# Reduction limit of a whole oxide particle: CoO in H₂–H₂O

## Question

A spherical CoO particle of diameter 8 nm lies in a large stream of H₂ and H₂O at 700 K. It may convert completely into one spherical Co particle:

$$\mathrm{MO(s)+H_2(g)\rightarrow M(s)+H_2O(g)},\qquad \mathrm{M=Co}.$$

Find the factor by which particle size shifts the limiting ratio $Q=p_{\mathrm{H_2O}}/p_{\mathrm{H_2}}$ from its bulk value.

**Premises.** The gases are ideal and their pressures stay fixed. Both solids are pure, incompressible and free of pores, and no cobalt leaves the particle. The surface free energies $\gamma$ are isotropic and independent of size and gas composition. The limit is the ratio $Q$ at which the initial state (all oxide) and the final state (all metal) have equal free energy, gas included. Below this ratio, complete reduction lowers the free energy.

**Data.**

- The cubic cell of rock-salt CoO has $a=$ 4.254 Å (compiled value, Liu 2019, temperature not stated), used here unchanged at 700 K. With four formula units per cell, $V_{\mathrm{MO}}=N_{\mathrm A}a^3/4=$ 11.6 cm³/mol.
- Assumed parameters of the model are $V_{\mathrm M}=$ 6.7 cm³/mol, $\gamma_{\mathrm M}=$ 2.4 J/m² and $\gamma_{\mathrm{MO}}=$ 1.5 J/m².

The volume ratio is $v=V_{\mathrm M}/V_{\mathrm{MO}}=$ 0.578, and the oxide radius is $r_{\mathrm{MO}}=$ 4 nm.

## Attempt A: wrong, no marks for its result

> **This attempt contains an error, and its answer is wrong.**
>
> **A1.** A sphere of radius $r$ and molar volume $V$ has the area $\frac{3}{r}\,V$ per mole.
>
> **A2.** Equal free energy before and after conversion requires
>
> $$RT\ln\frac{Q_{\mathrm{size}}}{Q_{\mathrm{bulk}}}=-3\left(\frac{\gamma_{\mathrm M}V_{\mathrm M}}{r_{\mathrm M}}-\frac{\gamma_{\mathrm{MO}}V_{\mathrm{MO}}}{r_{\mathrm{MO}}}\right).$$
>
> **A3.** The particle stays one sphere, so $r_{\mathrm M}=r_{\mathrm{MO}}$.
>
> **A4.** Therefore
>
> $$\ln\frac{Q_{\mathrm{size}}}{Q_{\mathrm{bulk}}}=-\frac{3}{RT\,r_{\mathrm{MO}}}\left(\gamma_{\mathrm M}V_{\mathrm M}-\gamma_{\mathrm{MO}}V_{\mathrm{MO}}\right).$$
>
> The logarithm is 0.168 and the factor is 1.18. The small particle can be reduced in a wetter gas than bulk CoO.

## Symptom (2 marks)

Compare the metal area used in A4 with the smallest area that the metal can have. The particle contains

$$n=\frac{4\pi}{3}\,\frac{r_{\mathrm{MO}}^3}{V_{\mathrm{MO}}}$$

moles of cobalt. Attempt A therefore assigns to the product the area

$$n\,\frac{3}{r_{\mathrm{MO}}}\,V_{\mathrm M}=4\pi r_{\mathrm{MO}}^2\,v,$$

which is 116 nm². The metal volume is $nV_{\mathrm M}$, and a sphere of that volume has the area

$$4\pi r_{\mathrm{MO}}^2\,v^{2/3},$$

which is 140 nm². By the isoperimetric theorem, no body of this volume has a smaller area. The area in Attempt A lies below this minimum, so the product it describes cannot exist.

The cobalt count shows the same fault. A metal sphere with the radius of the oxide would hold $V_{\mathrm{MO}}/V_{\mathrm M}=$ 1.73 times as many cobalt atoms as the oxide supplies.

## Faulty line (1 mark)

The faulty line is **A3**. The conversion conserves the amount of cobalt, not the radius. Lines A1 and A2 are correct, and A4 inherits the error.

## Mended derivation (5 marks)

**1. Free energy of the whole conversion.** Let $\Delta G^\circ$ be the standard molar reaction free energy of the bulk solids. For $n$ moles,

$$\Delta G=n\left(\Delta G^\circ+RT\ln Q\right)+4\pi r_{\mathrm M}^2\gamma_{\mathrm M}-4\pi r_{\mathrm{MO}}^2\gamma_{\mathrm{MO}}.$$

The metal surface is created and the oxide surface disappears, which fixes the two signs.

**2. Area per mole.** Each sphere satisfies $nV=\tfrac43\pi r^3$, so

$$\frac{4\pi r^2}{n}=\frac{3}{r}\,V.$$

Here the entire surface is counted against the entire amount of solid.

**3. Equilibrium condition.** For the bulk solids, $\Delta G^\circ=-RT\ln Q_{\mathrm{bulk}}$. Setting $\Delta G=0$ and dividing by $n$ gives

$$\ln\frac{Q_{\mathrm{size}}}{Q_{\mathrm{bulk}}}=-\frac{3}{RT}\left(\frac{\gamma_{\mathrm M}V_{\mathrm M}}{r_{\mathrm M}}-\frac{\gamma_{\mathrm{MO}}V_{\mathrm{MO}}}{r_{\mathrm{MO}}}\right).$$

**4. Conservation of cobalt.** One mole of MO yields one mole of M, so both spheres contain the same $n$:

$$\frac{r_{\mathrm M}^3}{V_{\mathrm M}}=\frac{r_{\mathrm{MO}}^3}{V_{\mathrm{MO}}}
\quad\Rightarrow\quad r_{\mathrm M}=r_{\mathrm{MO}}\,v^{1/3}.$$

The metal radius is 3.33 nm.

**5. Result.** Since $V_{\mathrm M}/r_{\mathrm M}=(V_{\mathrm{MO}}/r_{\mathrm{MO}})\,v^{2/3}$,

$$\boxed{\ln\frac{Q_{\mathrm{size}}}{Q_{\mathrm{bulk}}}=-\frac{3}{RT}\,\frac{V_{\mathrm{MO}}}{r_{\mathrm{MO}}}\left(\gamma_{\mathrm M}v^{2/3}-\gamma_{\mathrm{MO}}\right)}$$

**6. Numbers.** The surface term of the metal, $3\gamma_{\mathrm M}V_{\mathrm M}/r_{\mathrm M}$, is 14.5 kJ/mol. That of the oxide, $3\gamma_{\mathrm{MO}}V_{\mathrm{MO}}/r_{\mathrm{MO}}$, is 13.0 kJ/mol. Conversion thus raises the surface free energy by 1.44 kJ/mol. The logarithm is −0.247, and

$$\frac{Q_{\mathrm{size}}}{Q_{\mathrm{bulk}}}=$$ **0.781**.

In this model, the particle needs a drier gas than bulk CoO for complete reduction.

Step 5 is plotted as the size factor against the oxide diameter, with the wrong result of Attempt A for comparison, at 700 K with $\gamma_{\mathrm M}=$ 2.4 J/m², $\gamma_{\mathrm{MO}}=$ 1.5 J/m² and both molar volumes held fixed. The mended factor lies below 1 and rises towards it as the particle grows, whereas that of Attempt A approaches 1 from above. The two results thus disagree on the direction of the shift at every diameter shown, and most strongly for the smallest particles.

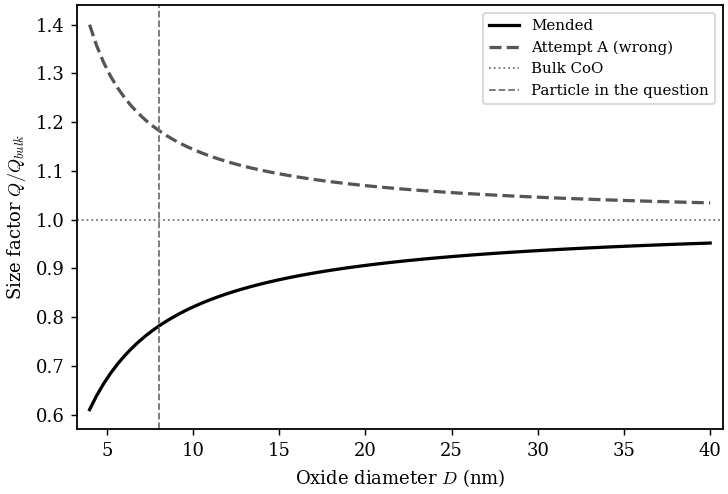

## Size of the error (2 marks)

Subtracting the mended logarithm from that of Attempt A cancels the oxide term:

$$\ln\frac{Q_{\mathrm A}}{Q_{\mathrm{size}}}=\frac{3\gamma_{\mathrm M}V_{\mathrm M}}{RT\,r_{\mathrm{MO}}}\left(v^{-1/3}-1\right).$$

Here $Q_{\mathrm A}$ is the limit from Attempt A, and $Q_{\mathrm{size}}$ is the mended one. The difference is positive for $v<1$, so the slip places the limit at too wet a gas.

| Quantity | Attempt A (wrong) | Mended |
|---|---:|---:|
| Metal radius / nm | 4 | 3.33 |
| Metal surface term / (kJ/mol) | 12.1 | 14.5 |
| Logarithm of the size factor | 0.168 | −0.247 |
| Size factor | 1.18 | 0.781 |

Attempt A overstates the limiting ratio by a factor of 1.51. At its supposed limit, the correct balance leaves $\Delta G/n=$ 2.42 kJ/mol instead of zero.

The slip also reverses the direction of the shift. The mended logarithm is negative when $\gamma_{\mathrm{MO}}/\gamma_{\mathrm M}<v^{2/3}$, whereas the logarithm of Attempt A is positive when $\gamma_{\mathrm{MO}}/\gamma_{\mathrm M}>v$. Both conditions hold here:

$$v<\frac{\gamma_{\mathrm{MO}}}{\gamma_{\mathrm M}}<v^{2/3},$$

with the values 0.578, 0.625 and 0.694 from left to right. At the bulk limit $Q=Q_{\mathrm{bulk}}$, Attempt A therefore predicts that complete reduction lowers the free energy of the model particle, while the mended balance shows that it raises it.